# Destruction loss behind a moving catalyst-poison wave

## Problem

A gas stream carries trifluoromethane, CHF₃, and a trace of tungsten oxyfluoride vapour through a fixed catalyst bed. The catalyst destroys CHF₃. The oxyfluoride binds irreversibly to the catalytic sites and disables them from the inlet onwards. Find the fraction $p$ of CHF₃ that leaves the bed undestroyed, as a function of the time of exposure to the poison. Then evaluate it for a model bed.

## Premises and conventions

The coordinate $z$ runs along the flow from the inlet, $z=0$, to the outlet, $z=L$. The superficial velocity $u$ is the volume flow of gas divided by the full cross-section of the bed. The gas occupies the fraction $\varepsilon$ of the bed volume. Poison and CHF₃ concentrations, $c$ and $C$, are amounts per gas volume. The density of free sites $n$ is an amount per **bed** volume.

1. The flow is plug flow: there is no axial dispersion, and $u$, $\varepsilon$, temperature and pressure are constant.
2. Gas at the sites has the composition of the flowing gas at the same $z$.
3. One poison molecule disables one site, irreversibly, at the rate $k_p c\,n$ per bed volume.
4. CHF₃ is destroyed at the rate $k_r n\,C$ per bed volume. It leaves the number of free sites unchanged. The concentrations of its reaction partners are constant and are contained in $k_r$.
5. The bed is fresh at first, with $n=n_0$ everywhere and no poison in the gas. From $t=0$ the inlet gas has the constant poison concentration $c_0$.

The dimensionless groups are

$$N=\frac{k_p n_0L}{u},\qquad \mathrm{Da}=\frac{k_r n_0L}{u}.$$

Both refer to the fresh bed, since both contain $n_0$.

## Solution

### Step 1: Balances

In a slice of the bed, accumulation in the gas plus net outflow equals minus the uptake:

$$\varepsilon\frac{\partial c}{\partial t}+u\frac{\partial c}{\partial z}=-k_p c\,n,\qquad
\frac{\partial n}{\partial t}=-k_p c\,n .$$

The CHF₃ balance has the same transport terms:

$$\varepsilon\frac{\partial C}{\partial t}+u\frac{\partial C}{\partial z}=-k_r n\,C .$$

### Step 2: Time counted from the arrival of the poison gas

Gas moves through the bed at the speed $u/\varepsilon$, so poison gas reaches the position $z$ at the time $\varepsilon z/u$. Define

$$\tau=t-\frac{\varepsilon z}{u}.$$

When $(z,t)$ is replaced by $(z,\tau)$, the chain rule gives

$$\left.\frac{\partial}{\partial t}\right|_z=\frac{\partial}{\partial\tau},\qquad
\left.\frac{\partial}{\partial z}\right|_t=\left.\frac{\partial}{\partial z}\right|_\tau-\frac{\varepsilon}{u}\frac{\partial}{\partial\tau}.$$

The two terms with $\varepsilon\,\partial/\partial\tau$ cancel in each gas balance. What remains is

$$u\frac{\partial c}{\partial z}=-k_pc\,n,\qquad \frac{\partial n}{\partial\tau}=-k_pc\,n,\qquad u\frac{\partial C}{\partial z}=-k_r n\,C,$$

with the $z$-derivatives taken at fixed $\tau$. A parcel of gas keeps its value of $\tau$ on its way through the bed. The third equation therefore follows one parcel of CHF₃ from inlet to outlet.

### Step 3: Dimensionless form

Set

$$a=\frac{c}{c_0},\quad s=\frac{n}{n_0},\quad \zeta=\frac{k_pn_0z}{u},\quad \theta=k_pc_0\tau .$$

The outlet lies at $\zeta=N$, and there $\theta=k_pc_0\,(t-\varepsilon L/u)$. The poison and site balances become

$$\frac{\partial a}{\partial\zeta}=-as,\qquad \frac{\partial s}{\partial\theta}=-as .$$

The inlet condition is $a(0,\theta)=1$ for $\theta>0$. Before poison gas arrives at a position, its sites are intact. The uptake rate is finite, so $n$ does not jump at the arrival. Hence $s(\zeta,0)=1$.

### Step 4: A potential that makes the problem linear

The right-hand sides agree, so $\partial a/\partial\zeta=\partial s/\partial\theta$. On the quadrant $\zeta\ge0$, $\theta\ge0$, which has no holes, this condition ensures that a function $\varphi(\zeta,\theta)$ exists with

$$s=\frac{\partial\varphi}{\partial\zeta},\qquad a=\frac{\partial\varphi}{\partial\theta}.$$

Its additive constant is fixed by $\varphi(0,0)=0$. Either balance now reads

$$\frac{\partial^2\varphi}{\partial\zeta\,\partial\theta}=-\frac{\partial\varphi}{\partial\zeta}\frac{\partial\varphi}{\partial\theta}.$$

Differentiate $e^{\varphi}$ once with respect to each variable:

$$\frac{\partial^2e^{\varphi}}{\partial\zeta\,\partial\theta}
=e^{\varphi}\left(\frac{\partial^2\varphi}{\partial\zeta\,\partial\theta}+\frac{\partial\varphi}{\partial\zeta}\frac{\partial\varphi}{\partial\theta}\right)=0 .$$

A function whose mixed derivative vanishes is a sum of a function of $\zeta$ and a function of $\theta$. It is therefore fixed by its values on the two axes:

$$e^{\varphi(\zeta,\theta)}=e^{\varphi(\zeta,0)}+e^{\varphi(0,\theta)}-e^{\varphi(0,0)} .$$

On the axis $\theta=0$, $s=1$ gives $\varphi(\zeta,0)=\zeta$. On the axis $\zeta=0$, $a=1$ gives $\varphi(0,\theta)=\theta$. Thus

$$\varphi(\zeta,\theta)=\ln\left(e^{\theta}+e^{\zeta}-1\right),$$

and differentiation yields

$$\frac{c}{c_0}=\frac{e^{\theta}}{e^{\theta}+e^{\zeta}-1},\qquad
\frac{n}{n_0}=\frac{e^{\zeta}}{e^{\theta}+e^{\zeta}-1}.$$

### Step 5: The moving wave

Divide numerator and denominator of $n/n_0$ by $e^\zeta$:

$$\frac{n}{n_0}=\frac{1}{1+e^{\zeta_f-\zeta}},\qquad \zeta_f=\ln(e^\theta-1).$$

This is a profile of fixed shape in $\zeta$. Half the sites are free at $\zeta=\zeta_f$, a point that enters the bed at $\theta=\ln2$. Its speed follows from

$$\frac{d\zeta_f}{d\theta}=\frac{1}{1-e^{-\theta}},\qquad
\frac{dz_f}{d\tau}=\frac{uc_0}{n_0}\,\frac{1}{1-e^{-\theta}} .$$

As $\theta$ grows, the speed with respect to $\tau$ tends to $uc_0/n_0$. Sites upstream of the wave are mostly disabled, and sites downstream are mostly free.

### Step 6: Penetration of CHF₃

Divide the CHF₃ balance by $uC$ and integrate over the bed at fixed $\tau$:

$$\ln\frac{C(L,\tau)}{C(0,\tau)}=-\frac{k_r}{u}\int_0^L n\,dz .$$

The ratio on the left is $p$, the undestroyed fraction of the parcel. With $dz=u\,d\zeta/(k_pn_0)$ and $k_r/k_p=\mathrm{Da}/N$,

$$-\ln p=\frac{\mathrm{Da}}{N}\int_0^N s\,d\zeta .$$

Since $s=\partial\varphi/\partial\zeta$, the integral is a difference of potentials:

$$\int_0^N s\,d\zeta=\varphi(N,\theta)-\varphi(0,\theta)
=\ln\left(e^\theta+e^N-1\right)-\theta
=\ln\left[1+e^{-\theta}(e^N-1)\right].$$

Exponentiation gives the result:

$$\boxed{\,p=\left[1+e^{-\theta}\left(e^{N}-1\right)\right]^{-\mathrm{Da}/N},\qquad
\theta=k_pc_0\left(t-\frac{\varepsilon L}{u}\right)\ge0\,}$$

The destroyed fraction is $1-p$. Gas that left the bed before the poison gas reached the outlet met free sites everywhere, so for it $p=e^{-\mathrm{Da}}$.

## Checks and consequences

**Fresh bed.** At $\theta=0$ the bracket equals $e^N$, and $p=e^{-\mathrm{Da}}$. The formula joins continuously to the earlier value.

**Dead bed.** As $\theta\to\infty$ the bracket tends to 1, and $p\to1$.

**Weak uptake.** Let $N\to0$ at fixed $\mathrm{Da}$ and $\theta$. The quotient $\ln[1+e^{-\theta}(e^N-1)]/N$ has a numerator that vanishes at $N=0$, so its limit is the derivative of the numerator there, $e^{-\theta}$. Hence $p\to\exp(-\mathrm{Da}\,e^{-\theta})$. This is the penetration of a bed in which every site sees the concentration $c_0$ and $n=n_0e^{-\theta}$ throughout.

**Site balance.** Let $f$ be the disabled fraction of all sites. Then $1-f=N^{-1}\int_0^Ns\,d\zeta$, and Step 6 gives

$$p=e^{-\mathrm{Da}(1-f)},\qquad f=1+\frac{\ln p}{\mathrm{Da}} .$$

The poison fed minus the poison that escaped must equal the sites lost. In units of $u/k_p$ per bed cross-section, the amount retained is

$$\theta-\int_0^\theta a(N,\theta')\,d\theta'
=\theta-\varphi(N,\theta)+\varphi(N,0)
=N-\ln\left[1+e^{-\theta}(e^N-1)\right]=Nf,$$

as required.

**Poison at the outlet.** Setting $\zeta=N$ in the result for $c/c_0$ gives $a_L=[1+e^{-\theta}(e^N-1)]^{-1}$. Comparison with $p$ shows that

$$a_L=p^{\,N/\mathrm{Da}} .$$

For $N>\mathrm{Da}$ and $p<1$, the poison penetration is smaller than the CHF₃ penetration.

**Rate of loss.** Differentiation of $\ln p$ gives

$$\frac{\partial\ln p}{\partial\theta}=\frac{\mathrm{Da}}{N}\,(1-a_L)>0 .$$

Penetration rises steadily with exposure. While $a_L$ is small, $\ln p$ rises nearly linearly, with slope $\mathrm{Da}/N$.

**Sharp-wave bound.** Write the bracket as $e^{N-\theta}+(1-e^{-\theta})$. The second term is not negative, so

$$p\le \exp\left[-\mathrm{Da}\left(1-\frac{\theta}{N}\right)\right].$$

The right-hand side is the penetration of a bed whose first fraction $\theta/N$ is dead and whose remainder is fresh, for $\theta\le N$.

**Time to a limit.** Let $p_*$ be the largest permitted penetration, with $e^{-\mathrm{Da}}<p_*<1$. Raising the result to the power $-N/\mathrm{Da}$ and solving for $\theta$ gives

$$\theta_*=\ln\frac{e^N-1}{p_*^{-N/\mathrm{Da}}-1},\qquad \tau_*=\frac{\theta_*}{k_pc_0}.$$

Because $p$ increases with $\theta$, this is the single crossing of the limit.

## Numerical illustration

Take a model bed for CHF₃ with tungsten oxyfluoride carry-over. The site density and both rate constants are assumed parameters, so the results belong to this model.

| Quantity | Value | Status |
|---|---:|---|
| Bed temperature $T$ | 900 K | given |
| Pressure $P$ | 100 kPa | given |
| Poison mole fraction $y_0$ at the inlet | 5 × 10⁻⁶ | given |
| Bed length $L$ | 0.5 m | given |
| Superficial velocity $u$ at bed conditions | 0.5 m/s | given |
| Exposure $\tau$ after poison-gas transit | 5 × 10⁵ s | given |
| Penetration limit $p_*$ | 0.01 | given |
| Site density $n_0$ per bed volume | 100 mol/m³ | assumed |
| Poison uptake constant $k_p$ | 0.2 m³/(mol s) | assumed |
| CHF₃ destruction constant $k_r$ | 0.08 m³/(mol s) | assumed |

**Poison concentration.** For an ideal gas, $c_0=y_0P/(RT)$ = 6.68 × 10⁻⁵ mol/m³.

**Dimensionless groups.** The definitions give $N$ = 20, $\mathrm{Da}$ = 8 and $\theta=k_pc_0\tau$ = 6.68.

**Penetration.** The fresh bed has $p=e^{-\mathrm{Da}}$ = 3.35 × 10⁻⁴. After the stated exposure, the boxed result gives $p$ = 0.00486. The destroyed fraction is then 99.51 %, and the penetration has grown by the factor 14.5. It is still below the limit.

**Time to the limit.** The inverted formula gives $\theta_*$ = 8.49, hence $\tau_*$ = 6.35 × 10⁵ s. At that moment the disabled fraction of the sites is $f$ = 0.424, less than half. The poison concentration at the outlet is the fraction $a_L=p_*^{N/\mathrm{Da}}$ = 1.00 × 10⁻⁵ of its inlet value. In this model bed, the CHF₃ limit is reached while most of the poison is still retained.

When does the CHF₃ penetration reach its limit, and how much of the poison gets through the bed by then? The plot shows $p$ and the outlet poison fraction $a_L$ against the exposure $\tau$, with $N$ = 20, $\mathrm{Da}$ = 8 and $c_0$ = 6.68 × 10⁻⁵ mol/m³ held fixed. Both rise nearly as straight lines on the logarithmic axis before they level off towards 1, and where $p$ crosses the limit at $\tau_*$, $a_L$ still lies far below it.

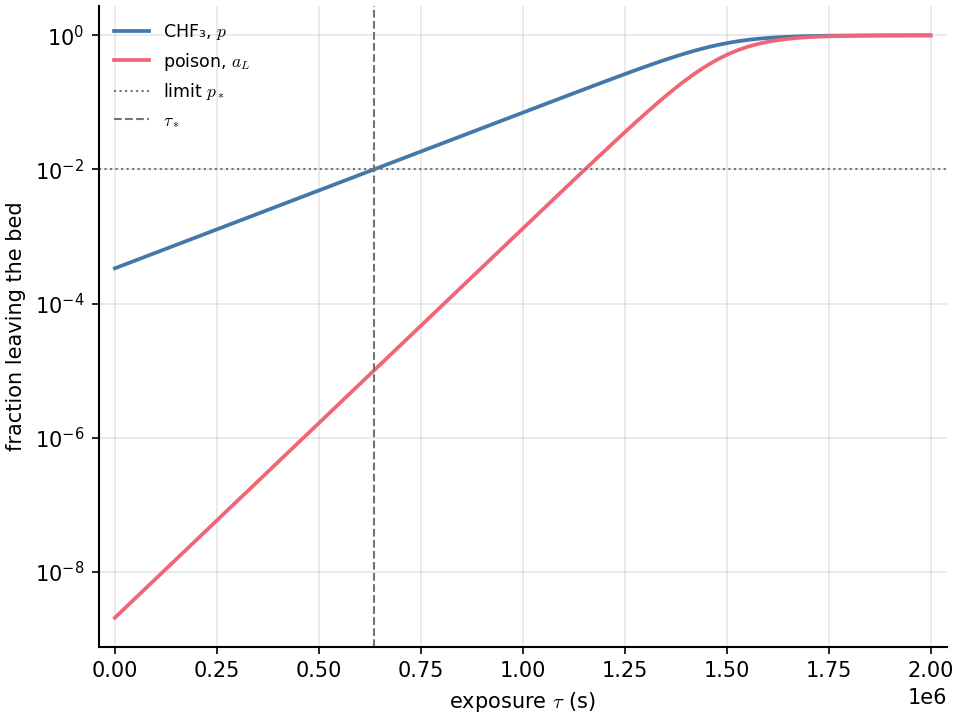

